Dear colleague,

The rate at which an ion captures a polar molecule is the Langevin rate plus a dipole term. That term is largest when the dipole is locked along the line to the ion, and the average-dipole-orientation (ADO) rate keeps a fraction $c$ of it. You can reach these statements by following trajectories or by counting states on a sphere, and within the model that I now set down the two methods give the same $c$.

## The model and the result

The ion is a point charge of magnitude $q$. The molecule has an isotropic polarisability volume $\alpha>0$ and a point dipole moment $D$. Their separation is $r$, their reduced mass is $\mu$, and their collision energy at infinite separation is $E=\mu v^2/2$. The motion is classical, and the gas is dilute and in equilibrium at temperature $T$. In Gaussian units the interaction is

$$U(r,\theta)=-\frac{A}{r^4}-\frac{B\cos\theta}{r^2},\qquad A=\frac{\alpha q^2}{2},\qquad B=qD. \tag{1}$$

The angle $\theta$ is measured from the dipole's orientation of lowest energy, which lies along the ion–molecule axis. If you work in SI units, keep $\alpha$ as a volume and divide both $A$ and $B$ by $4\pi\varepsilon_0$. A collision counts as a capture when it reaches $r=0$.

I represent the orientation by a smooth alignment function $g(r)$, which makes the potential central:

$$V_g(r)=-\frac{A}{r^4}-\frac{B\,g(r)}{r^2},\qquad 0\le g\le 1. \tag{2}$$

Here smooth means continuously differentiable, and $g$ may depend on the rotational energy $W_0$ that the molecule has at infinite separation. The locked dipole is $g=1$, with potential $V_1$. The induced dipole alone is $g=0$, with potential $V_0$. The locked-dipole cross-section and rate coefficient will come out as

$$\sigma_{\rm LD}=\pi q\left(\frac{2\alpha}{E}\right)^{1/2}+\frac{\pi qD}{E}, \tag{3}$$

$$k_{\rm LD}=k_L+k_D,\qquad k_L=2\pi q\left(\frac{\alpha}{\mu}\right)^{1/2},\qquad k_D=2\pi qD\left(\frac{2}{\pi\mu k_BT}\right)^{1/2}, \tag{4}$$

where $k_L$ is the Langevin rate coefficient. For any potential of the form (2) the thermal rate coefficient will be

$$k_{\rm ADO}=k_L+c\,k_D,\qquad 0\le c\le 1, \tag{5}$$

so that $k_{\rm LD}$ is an upper bound for the whole family.

A value of the locking constant $c$ requires a rule for $g$. For that purpose I take the molecule to be a linear rigid rotor. Its classical density of states is constant, so $W_0$ is distributed as $e^{-W_0/k_BT}$. I write $\Delta=B/r^2$ for the energy that orients the dipole, $(z)_+$ for the larger of $z$ and zero, and

$$x=\frac{E}{k_BT},\quad \eta=\frac{W_0}{k_BT},\quad y=\frac{\Delta}{k_BT},\quad \lambda=\frac{Ak_BT}{B^2}=\frac{\alpha k_BT}{2D^2}. \tag{6}$$

## First route: trajectories

### The locked dipole

A collision with impact parameter $b$ has orbital angular momentum $L=\mu vb$. A central force conserves $L$, and $L^2/2\mu=Eb^2$, so the radial motion obeys

$$\tfrac12\mu\dot r^2=E-V_{\rm eff}(r),\qquad V_{\rm eff}=\frac{Eb^2}{r^2}+V_g(r).$$

The pair is captured if $E$ exceeds $V_{\rm eff}$ at every $r$, because the inward motion then has no turning point.

For $g=1$ the dipole term has the same dependence on $r$ as the centrifugal term, and the two combine:

$$V_{\rm eff}=\frac{Z}{r^2}-\frac{A}{r^4},\qquad Z=Eb^2-B.$$

If $Z\le0$ there is no barrier and the pair is captured. If $Z>0$ the derivative vanishes at $A/r^2=Z/2$, where the barrier has the height $(Z/2)^2/A$. Capture then requires $Z<2(AE)^{1/2}$. Both cases are covered by $b<b_c$, with

$$Eb_c^2=2(AE)^{1/2}+B.$$

The cross-section is $\pi b_c^2$, and inserting $A$ and $B$ from (1) gives (3).

The Maxwell average of $\sigma v$, written as an integral over energy, is

$$k=\frac{\bar v}{(k_BT)^2}\int_0^\infty \sigma(E)\,E\,e^{-E/k_BT}\,dE,\qquad \bar v=\left(\frac{8k_BT}{\pi\mu}\right)^{1/2}. \tag{7}$$

The product $\sigma_{\rm LD}E$ contains a term in $E^{1/2}$ and a constant. Their integrals against the exponential are $\tfrac12\pi^{1/2}(k_BT)^{3/2}$ and $k_BT$, so

$$k_{\rm LD}=\pi\bar v\left(\frac{\pi A}{k_BT}\right)^{1/2}+\frac{\pi\bar vB}{k_BT}.$$

The temperature cancels from the first term, which is $k_L$, and the second term is $k_D$. This proves (4), and the ratio of the two terms is $k_L/k_D=(\pi\lambda)^{1/2}$.

### The bound

For any alignment function, $V_1\le V_g\le V_0$ at every separation. At given $E$ and $b$ the centrifugal term is the same in all three cases, so the effective potentials stand in the same order. A trajectory that clears the barrier of $V_0$ therefore clears that of $V_g$, and one that clears the barrier of $V_g$ clears that of $V_1$. Hence $\sigma_0\le\sigma_g\le\sigma_{\rm LD}$, where $\sigma_0$ is (3) with $D=0$.

The weights in (7) and in the average over $W_0$ are positive, so averaging preserves this order: $k_L\le k_{\rm ADO}\le k_L+k_D$. With the definition $c=(k_{\rm ADO}-k_L)/k_D$ you have (5). If $g$ is a constant, the locked-dipole calculation applies with $gB$ in place of $B$, and $c=g$.

### The average orientation

Let $W$ be the rotor's kinetic energy plus its orientation energy $-\Delta u$, with $u=\cos\theta$. I assume that at each separation the rotor samples its energy shell uniformly and that the orbit responds to the mean force. The kinetic energy of a linear rotor is quadratic in two momenta, so the area of momentum space per unit kinetic energy is constant. Consequently $u$ is uniformly distributed over the values at which the kinetic energy $W+\Delta u$ is positive. That range is $-1\le u\le1$ when $W\ge\Delta$, and $-W/\Delta\le u\le1$ when $|W|<\Delta$. The mean is

$$\bar u=\tfrac12\left(1-\frac{W}{\Delta}\right)_+. \tag{8}$$

As the partners approach, the growing field does work on the rotor at the rate $dW/d\Delta=-\bar u$. By (8), $W$ stays at $W_0$ until $\Delta$ reaches $W_0$. From there on the equation is $dW/d\Delta=(W/\Delta-1)/2$, and the solution that joins continuously is $W=2(W_0\Delta)^{1/2}-\Delta$.

The mean radial force on the permanent dipole is $-2B\bar u/r^3=-dW/dr$. The change $W-W_0$ is thus the dipole part of the potential, equal to $-g\Delta$:

$$W-W_0=-\left(\Delta^{1/2}-W_0^{1/2}\right)_+^2,\qquad g=\left[1-\left(\frac{W_0}{\Delta}\right)^{1/2}\right]_+^2. \tag{9}$$

This $g$ vanishes at large separation and rises to one as $r\to0$, so it belongs to the family (2).

### The locking constant

With (9), the condition that $V_{\rm eff}$ be stationary at $r$ reads

$$Eb^2=\tfrac12r^3V_g'=2\frac{A}{r^2}+B\left[1-\left(\frac{W_0}{\Delta}\right)^{1/2}\right]_+.$$

The right side falls monotonically from infinity to zero as $r$ grows, so each orbit with $b>0$ has a single barrier. The height of a barrier whose top lies at $r$ is

$$E^*(r)=V_g+\tfrac12rV_g'=\frac{A}{r^4}+\left[(W_0\Delta)^{1/2}-W_0\right]_+, \tag{10}$$

which also falls monotonically from infinity to zero. The critical trajectory has $E=E^*(r)$. For it, $S=Eb_c^2$ equals $r^2[E-V_g(r)]$, an expression that is stationary in $r$ by (10). It follows that $dS/dE=r^2$, and $S$ vanishes as $E\to0$. Two integrations by parts, whose boundary terms vanish, turn (7) into

$$k(W_0)=\frac{\pi\bar v}{k_BT}\int_0^\infty r^2e^{-E/k_BT}\,dE=\pi\bar v\int_0^\infty\left[1-e^{-E^*(r)/k_BT}\right]d(r^2). \tag{11}$$

In the variables (6), $E^*/k_BT=\lambda y^2+(\sqrt{\eta y}-\eta)_+$, and $\pi\bar v\,|d(r^2)|=k_D\,dy/y^2$. The average over the initial rotational energy requires the integral

$$\chi(y)=\int_0^\infty e^{-\eta-(\sqrt{\eta y}-\eta)_+}\,d\eta=\int_0^y e^{-\sqrt{\eta y}}\,d\eta+e^{-y}=\frac{2(1-e^{-y})}{y}-e^{-y}, \tag{12}$$

where the substitution $\eta=yt^2$ gives the last form. Thus

$$\frac{k_{\rm ADO}}{k_D}=\int_0^\infty\frac{1-e^{-\lambda y^2}\chi(y)}{y^2}\,dy.$$

With $\chi$ replaced by one, this integral is $(\pi\lambda)^{1/2}=k_L/k_D$. Subtracting that part leaves

$$c(\lambda)=\int_0^\infty e^{-\lambda y^2}\,\frac{1-\chi(y)}{y^2}\,dy. \tag{13}$$

## Second route: counting states on a sphere

### Flux and the locked dipole

Draw a sphere of radius $r$ around the ion. For unit number density of molecules, the incoming pairs have the phase-space density $e^{-E/k_BT}/h^3Q$, where $h=2\pi\hbar$ is Planck's constant and $Q=(2\pi\mu k_BT/h^2)^{3/2}$. By Liouville's theorem they keep this density as they move inward. Every captured pair crosses the sphere inward at least once. If I fill all inward-moving states of positive energy on the sphere with this density, the resulting flux is therefore an upper bound on the capture rate coefficient.

The flux is the integral of density times radial speed $|p_r|/\mu$ over the surface and over the three momenta. At a fixed point and fixed tangential momentum, $p_r\,dp_r/\mu=dE$. The remaining integral, over the surface and the tangential momenta, divided by $h^2$, is the number $N(E,r)$ of states open on the sphere:

$$k\le\frac{1}{hQ}\int_0^\infty N(E,r)\,e^{-E/k_BT}\,dE. \tag{14}$$

At each point of the surface the tangential momenta fill a disc of area $2\pi\mu(E-V_g)$. Multiplying by the surface area $4\pi r^2$ and dividing by $h^2$ gives

$$N(E,r)=\frac{2\mu}{\hbar^2}\left[Er^2+\frac{A}{r^2}+B\,g(r)\right]. \tag{15}$$

Since energy is conserved, I may choose a different sphere for each $E$. The best bound comes from the radius $r^\ddagger$ that minimises $N$, and I call the minimum $N^\ddagger(E)$.

For a central potential this best bound is an equality. A state on the sphere of radius $r$ has nonzero radial momentum when $L^2<\hbar^2N(E,r)$. A state counted at $r^\ddagger$ has $L^2<\hbar^2N^\ddagger$, and since $L$ is conserved it meets the same condition at every other radius. It has thus come from infinity, it crosses the sphere once, and it continues to the origin.

For $g=1$ the dipole adds the same number of states on every sphere. The identity

$$Er^2+\frac{A}{r^2}=2(AE)^{1/2}+\left(E^{1/2}r-\frac{A^{1/2}}{r}\right)^2$$

then locates the minimum at $r^\ddagger=(A/E)^{1/4}$, whatever the value of $D$, and gives

$$N^\ddagger=\frac{2\mu}{\hbar^2}\left[2(AE)^{1/2}+B\right].$$

To extract a cross-section, note that the fraction of free pairs with momentum between $p$ and $p+dp$ is $4\pi p^2e^{-E/k_BT}dp/h^3Q$. Multiply it by $\sigma v$, use $v\,dp=dE$, and equate the product to the integrand of (14) with its prefactor. The result is $\sigma=\pi\hbar^2N^\ddagger/2\mu E$, which is (3).

In the variables (6), the count (15) is $N=(2\mu B/\hbar^2)\,\Phi$, and the constants in (14) combine into

$$\frac{2\mu B}{\hbar^2}\,\frac{k_BT}{hQ}=2\pi B\left(\frac{2}{\pi\mu k_BT}\right)^{1/2}=k_D.$$

Planck's constant has cancelled, and the rate coefficient is

$$k=k_D\int_0^\infty e^{-x}\min_y\Phi\,dx,\qquad \Phi=\frac{x}{y}+\lambda y+g. \tag{16}$$

For $g=1$ the minimum of $\Phi$ is $2(\lambda x)^{1/2}+1$, and the integral is $(\pi\lambda)^{1/2}+1$. Since $k_D(\pi\lambda)^{1/2}=2\pi q(\alpha/\mu)^{1/2}$, this is (4).

### The bound

The first two terms of $\Phi$ have their minimum, $2(\lambda x)^{1/2}$, at $y_0=(x/\lambda)^{1/2}$. Adding a non-negative $g$ cannot lower that minimum. On the other hand, the minimum of $\Phi$ cannot exceed its value at $y_0$. The excess $\gamma=\min_y\Phi-2(\lambda x)^{1/2}$ therefore satisfies

$$0\le\gamma\le g(y_0)\le1.$$

Inserting this in (16) and averaging over the linear rotor's distribution of $W_0$ gives $k_{\rm ADO}=k_L+c\,k_D$, with

$$c=\int_0^\infty\!\!\int_0^\infty e^{-x-\eta}\,\gamma(x,\eta)\,dx\,d\eta. \tag{17}$$

The weight integrates to one, so $0\le c\le1$, which proves (5). You can read $c$ as the thermal mean of the states that the dipole adds at the bottleneck, expressed as a fraction of the number that a locked dipole adds.

### The alignment from a count of rotor states

Let the rotor have moment of inertia $I$ and energy $W$, including its orientation energy. At each orientation, the angular momenta of states with energy below $W$ fill a disc of area $2\pi I(W+\Delta\cos\theta)_+$. Integrating over orientations and dividing by $h^2$ gives the number of these states:

$$n(W,\Delta)=\frac{2I}{\hbar^2}\times\begin{cases}W,&W\ge\Delta,\\ (W+\Delta)^2/4\Delta,&|W|<\Delta.\end{cases} \tag{18}$$

I assume that a rotor keeps its place in the energy ordering of states during the approach, so that $n$ retains its initial value $2IW_0/\hbar^2$. Then $W=W_0$ for $\Delta\le W_0$, and $(W+\Delta)^2/4\Delta=W_0$ for larger $\Delta$. The moment of inertia cancels. The energy $W_0-W$ that the rotor gives up goes into the relative motion, and setting it equal to $g\Delta$ yields $g=[1-(\eta/y)^{1/2}]_+^2$. This is (9), obtained without a force or a mean angle.

### The locking constant

With this $g$, the slope of $\Phi$ is

$$\frac{\partial\Phi}{\partial y}=\frac{\lambda y^2+(\sqrt{\eta y}-\eta)_+-x}{y^2}. \tag{19}$$

The numerator increases with $y$ and changes sign once, so $\Phi$ has a single minimum, at a point $y^\ddagger$. Because $\Phi$ is stationary there, the derivative of its minimum with respect to $\lambda$ is $y^\ddagger$. The derivative of $2(\lambda x)^{1/2}$ is $y_0$. Equation (17) then gives $dc/d\lambda=\langle y^\ddagger\rangle-\langle y_0\rangle$, where the brackets denote averages with the weight $e^{-x-\eta}$.

The mean of a positive variable is the integral over $y$ of the probability that the variable exceeds $y$. By (19), $y^\ddagger$ exceeds $y$ when $x>\lambda y^2+(\sqrt{\eta y}-\eta)_+$. Integrating the weight over these $x$ and then over $\eta$ gives the probability $e^{-\lambda y^2}\chi(y)$, with $\chi$ the elementary integral (12). Likewise $y_0$ exceeds $y$ with probability $e^{-\lambda y^2}$. Hence

$$\frac{dc}{d\lambda}=-\int_0^\infty e^{-\lambda y^2}\,[1-\chi(y)]\,dy.$$

As $\lambda\to\infty$, both $y_0$ and $g(y_0)$ go to zero, and the inequality $0\le\gamma\le g(y_0)\le1$ forces $c\to0$. Integrating the derivative from $\lambda$ to infinity supplies a factor $1/y^2$ and reproduces (13).

## The size of the locking constant

Integration by parts verifies the identity

$$\frac{1-\chi(y)}{y^2}=\int_0^1t(1-t)\,e^{-yt}\,dt.$$

The integrand of (13) is therefore positive, and $c$ decreases as $\lambda$ grows. At $\lambda=0$ the integral over $y$ leaves $\int_0^1(1-t)\,dt=1/2$. The rule (9) thus narrows the general range in (5) to $0<c<1/2$. For $\lambda>0$ the integral over $y$ is Gaussian, and you can evaluate $c$ from

$$c=\frac12\left(\frac{\pi}{\lambda}\right)^{1/2}\int_0^1t(1-t)\,e^{t^2/4\lambda}\,\operatorname{erfc}\!\left(\frac{t}{2\sqrt\lambda}\right)dt. \tag{20}$$

As a model of a collision in a process plasma, take an Ar⁺ ion of mass 40 amu and a polar process-gas molecule, both at 300 K. The molecule is a model linear rotor with an assumed mass of 20 amu and an assumed polarisability volume of 3 Å³. The reduced mass is 13.3 amu, and $k_L$ is 1.11 × 10⁻⁹ cm³/s. Equations (4), (5) and (20) give the following values of the model for three assumed dipole moments.

| $D$ (debye) | $\lambda$ | $c$ | $k_{\rm ADO}$ (cm³/s) | $k_{\rm LD}$ (cm³/s) |
|---|---|---|---|---|
| 0.5 | 0.249 | 0.188 | 1.35 × 10⁻⁹ | 2.37 × 10⁻⁹ |
| 1.5 | 0.0276 | 0.322 | 2.33 × 10⁻⁹ | 4.88 × 10⁻⁹ |
| 3 | 0.00690 | 0.391 | 4.06 × 10⁻⁹ | 8.65 × 10⁻⁹ |

For the middle row, the locked-dipole cross-section at $E=k_BT$ is 7.28 nm², and the corresponding bottleneck has a radius of 0.538 nm. The thermal bound exceeds the ADO rate by a factor of 2.10.

Heating leaves $k_L$ unchanged, lowers $k_D$ as $T^{-1/2}$ and lowers $c$ by raising $\lambda$, so $k_{\rm ADO}$ falls with temperature. At 600 K the middle row has a locking constant of 0.281 and an ADO rate coefficient of 1.86 × 10⁻⁹ cm³/s.

The locking constant $c$ of (20) is plotted against $\lambda$, the only combination of $\alpha$, $D$ and $T$ on which it depends. It approaches the limit $1/2$ only slowly as $\lambda\to0$ and falls towards zero at large $\lambda$. The points mark the three rows of the table at 300 K, with the largest dipole on the left, and the middle row at 600 K, which you can see has moved down the same curve.

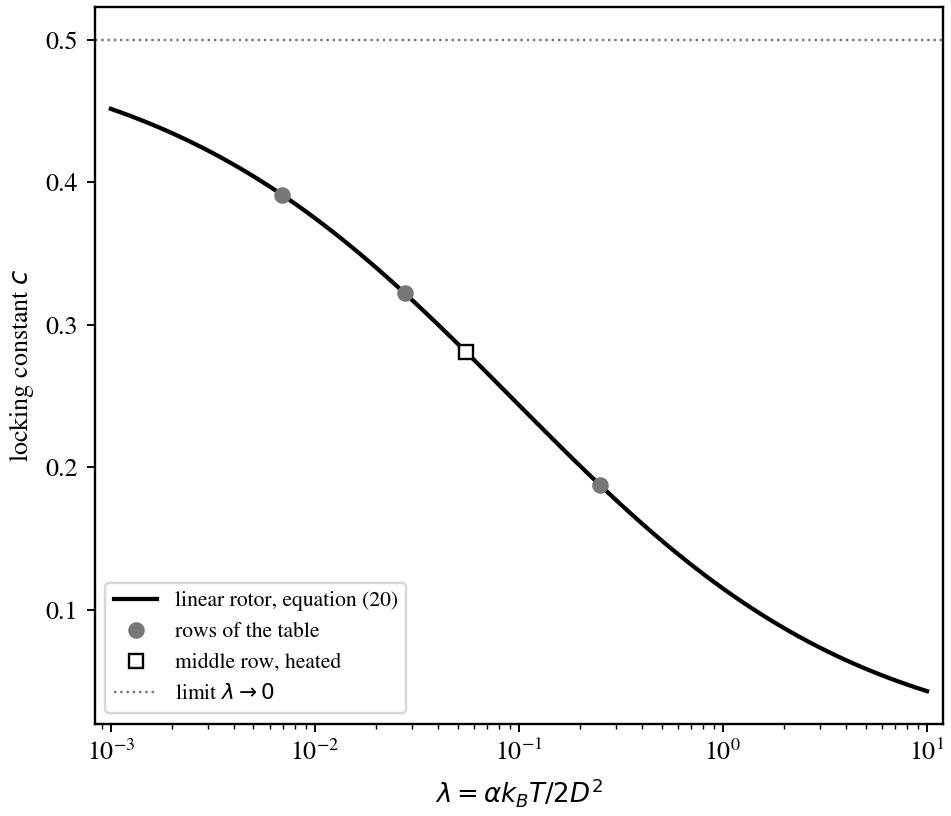

## What each route assumes

**Both routes** assume classical binary collisions, a point charge, a point dipole and an isotropic polarisability, with the interaction (1) holding down to the absorbing centre. They take the incoming translation and rotation to be thermal at one temperature. The two-sided statement (5) rests on the central form (2) with $0\le g\le1$. The formula (20) and the limit $1/2$ rest in addition on a linear rotor with the alignment (9). For a linear rotor, any other rule for $g$ within (2) has its own $c$, given by (17) and lying between zero and one.

**The trajectory route** assumes that the orbital angular momentum and the energy in the potential $V_g$ are conserved along each collision. It uses the central force from its first equation, so its proof of the bound is a comparison among central potentials. It needs no statistical premise about the orbit to reach (3), and the Maxwell distribution enters afterwards, in (7). You may therefore average (3) over any other distribution of collision energies. To obtain $g$, this route assumes that the rotor samples its energy shell uniformly at each separation and that the orbit feels the mean force.

**The counting route** assumes an equilibrium population of incoming states, Liouville's theorem and conservation of energy. It uses conservation of $L$ to turn the inequality (14) into an equality, but the inequality itself needs no central force. For any time-independent potential that vanishes at infinity and lies nowhere below $V_1$, the disc of tangential momenta at each point of the sphere is no larger than the locked-dipole disc. The bound $k\le k_{\rm LD}$ therefore extends to all such potentials, among them (1) with the dipole axis fixed in space. To obtain $g$, this route assumes that the rotor's state count $n$ is conserved.

The two premises about the rotor give the same equation for $W$. Differentiating (18) shows that $(\partial n/\partial\Delta)/(\partial n/\partial W)$ equals the mean $\bar u$ of (8), so holding $n$ fixed is the same as imposing $dW/d\Delta=-\bar u$.

Both routes calculate capture. If you add the premise that reaction requires capture and follows it with a probability of at most one, the reaction rate coefficient of the model obeys $k_{\rm reaction}\le k_{\rm ADO}\le k_{\rm LD}$.